\section*{Phosphorus flux and diffusivity from a PH$_3$ predeposition}

I want the phosphorus flux $F$ into silicon and the diffusivity $D$ from a few profile readings. My premises are an initially phosphorus-free half-space $x>0$, a fixed surface, isothermal diffusion with constant $D$, and no loss of phosphorus. For transport-limited PH$_3$, I take the gas to set the arrival rate and every arriving phosphorus atom to enter the solid. A steady supply then means constant $F$, but I let the readings test this.

The readings below were made up for this exercise and rounded like data. Two identically treated wafers were stopped at $t_1$ = 900 s and $t_2$ = 3600 s.

\begin{center}
\begin{tabular}{ll}
Surface concentration $C_1$ at $t_1$ & 2.41 × 10¹⁸ cm$^{-3}$ \\
Surface concentration $C_2$ at $t_2$ & 4.71 × 10¹⁸ cm$^{-3}$ \\
Phosphorus dose $Q$ at $t_2$ & 2.90 × 10¹³ cm$^{-2}$ \\
Concentration $C_x$ at depth 100 nm and $t_2$ & 9.2 × 10¹⁷ cm$^{-3}$
\end{tabular}
\end{center}

The relative standard uncertainties are $u_C$ = 3 \% for each concentration and $u_Q$ = 2 \% for the dose. The errors are independent; times and depth are taken as exact. I keep $C_x$ out of the fit as a check.

\subsection*{The forward solution}

Let the surface concentration be $At^{n/2}$ with integer $n\ge0$. I define $y_0=\mathrm{erfc}$ and
\begin{equation}
y_n(z)=\mathrm{i}^n\mathrm{erfc}(z)=\int_z^\infty y_{n-1}(s)\,ds,
\qquad z=\frac{x}{2\sqrt{Dt}} .
\end{equation}
Substituting $C=t^{n/2}y(z)$ into $\partial_tC=D\,\partial_x^2C$ gives
\begin{equation}
y''+2zy'-2ny=0. \label{ode}
\end{equation}
Direct differentiation shows that $y_0$ solves this for $n=0$. If $y_{n-1}$ solves the equation of order $n-1$, then $y_n'=-y_{n-1}$ makes the derivative of $y_n''+2zy_n'-2ny_n$ vanish. That expression is therefore constant, and its decay at infinity makes the constant zero.

At $z=0$, equation (\ref{ode}) gives $y_{n-2}(0)=2n\,y_n(0)$ for $n\ge2$. With $y_0(0)=1$ and $y_1(0)=1/\sqrt\pi$, this yields $y_n(0)=1/[2^n\Gamma(1+n/2)]$. Hence
\begin{equation}
C(x,t)=At^{n/2}\,2^n\,\Gamma\!\left(1+\frac n2\right)
\mathrm{i}^n\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\label{profile}
\end{equation}
It vanishes for $x>0$ as $t\to0$ and has the required surface value. Uniqueness of bounded half-space solutions on finite time intervals makes it the profile.

The inward surface flux is
\begin{equation}
-D\,\partial_xC\big|_{x=0}=A\sqrt D\,
\frac{\Gamma(1+n/2)}{\Gamma((n+1)/2)}\,t^{(n-1)/2}.
\end{equation}
For $A>0$ it is constant in time precisely when $n=1$. Then
\begin{equation}
A=\frac{2F}{\sqrt{\pi D}},\qquad
C(0,t)=2F\sqrt{\frac{t}{\pi D}},\qquad Q=Ft. \label{flux}
\end{equation}

\subsection*{Inversion}

First I estimate the exponent and propagate its error to first order:
\begin{equation}
\hat n=\frac{2\ln(C_2/C_1)}{\ln(t_2/t_1)},\qquad
u(\hat n)=\frac{2\sqrt2\,u_C}{\ln(t_2/t_1)} .
\end{equation}
I get $\hat n$ = 0.967 $\pm$ 0.061. This lies within one standard uncertainty of 1 and more than ten from either 0 or 2. I adopt $n=1$, hence constant flux.

With $n=1$, both surface readings estimate $A$. Averaging $\ln(C_i/\sqrt{t_i})$ with equal weights, and using (\ref{flux}), I find
\begin{equation}
A^2=\frac{C_1C_2}{\sqrt{t_1t_2}},\qquad
F=\frac{Q}{t_2},\qquad D=\frac{4F^2}{\pi A^2}. \label{inverse}
\end{equation}

\subsection*{How the errors carry through}

Averaging two independent logarithms gives $u(\ln A)=u_C/\sqrt2$. Since $\delta\ln D=2\,\delta\ln F-2\,\delta\ln A$,
\begin{equation}
\frac{u(F)}F=u_Q,\qquad
\frac{u(D)}D=2\sqrt{u_Q^2+\frac{u_C^2}{2}} .
\end{equation}
The inferred model parameters are

\begin{itemize}
\item $F$ = 8.06 × 10⁹ cm$^{-2}$ s$^{-1}$, with relative uncertainty 2 \%;
\item $D$ = 1.31 nm$^2$ s$^{-1}$, with relative uncertainty 5.8 \%.
\end{itemize}

Their errors are correlated, because $Q$ enters both:
\begin{equation}
\rho(\ln F,\ln D)=\frac{u_Q}{\sqrt{u_Q^2+u_C^2/2}} .
\end{equation}
Here $\rho$ = 0.69. For predictions I therefore propagate the independent errors of $A$ and $F$.

\subsection*{Check at depth}

Integration by parts gives $y_1(z)=e^{-z^2}/\sqrt\pi-z\,\mathrm{erfc}(z)$. At fixed $x$ and $t$, equation (\ref{inverse}) makes $z$ proportional to $A/F$. Differentiating $C=A\sqrt{\pi t}\,y_1(z)$ gives
\begin{equation}
\delta\ln C=(1-S)\,\delta\ln A+S\,\delta\ln F,\qquad
S=\frac{z\,\mathrm{erfc}(z)}{y_1(z)} .
\end{equation}
The relative prediction uncertainty is thus
\begin{equation}
u_p=\sqrt{(1-S)^2\frac{u_C^2}{2}+S^2u_Q^2}.
\end{equation}
At the checking depth $z$ = 0.728 and $S$ = 1.98. The prediction is 9.40 × 10¹⁷ cm$^{-3}$, with $u_p$ = 4.5 \%. The withheld reading differs from it by less than the combined standard uncertainty $\sqrt{u_p^2+u_C^2}$ in the logarithm. The constant-flux model passes this check.

Depth $x$ is varied in the plot of the model profiles at $t_1$ = 900 s and $t_2$ = 3600 s, with $F$ = 8.06 × 10⁹ cm$^{-2}$ s$^{-1}$ and $D$ = 1.31 nm$^2$ s$^{-1}$ held fixed. The two curves leave the surface with the same slope, as constant flux requires, although the surface concentration rises. The withheld reading lies close to the curve for $t_2$.

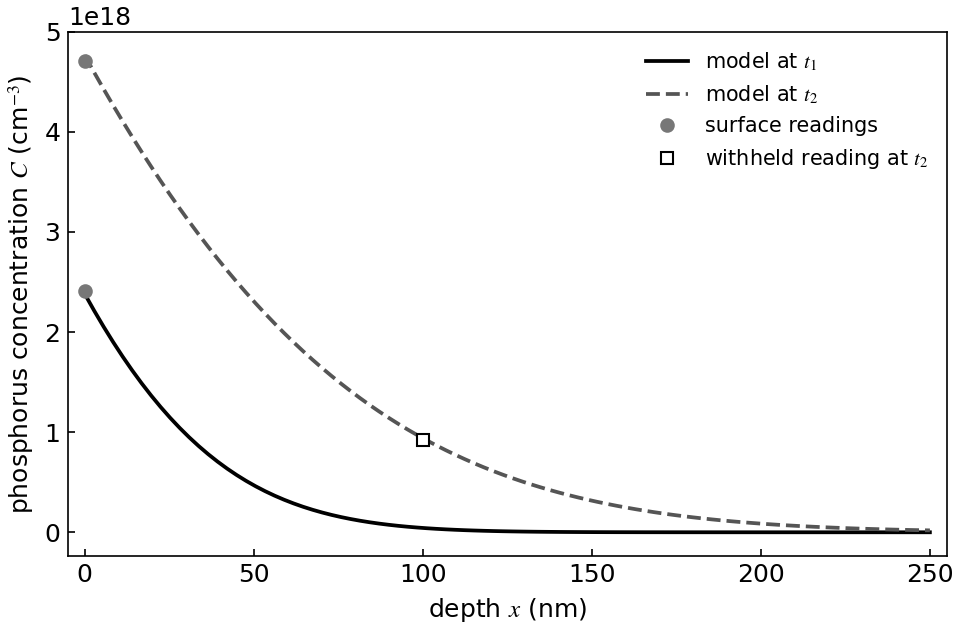

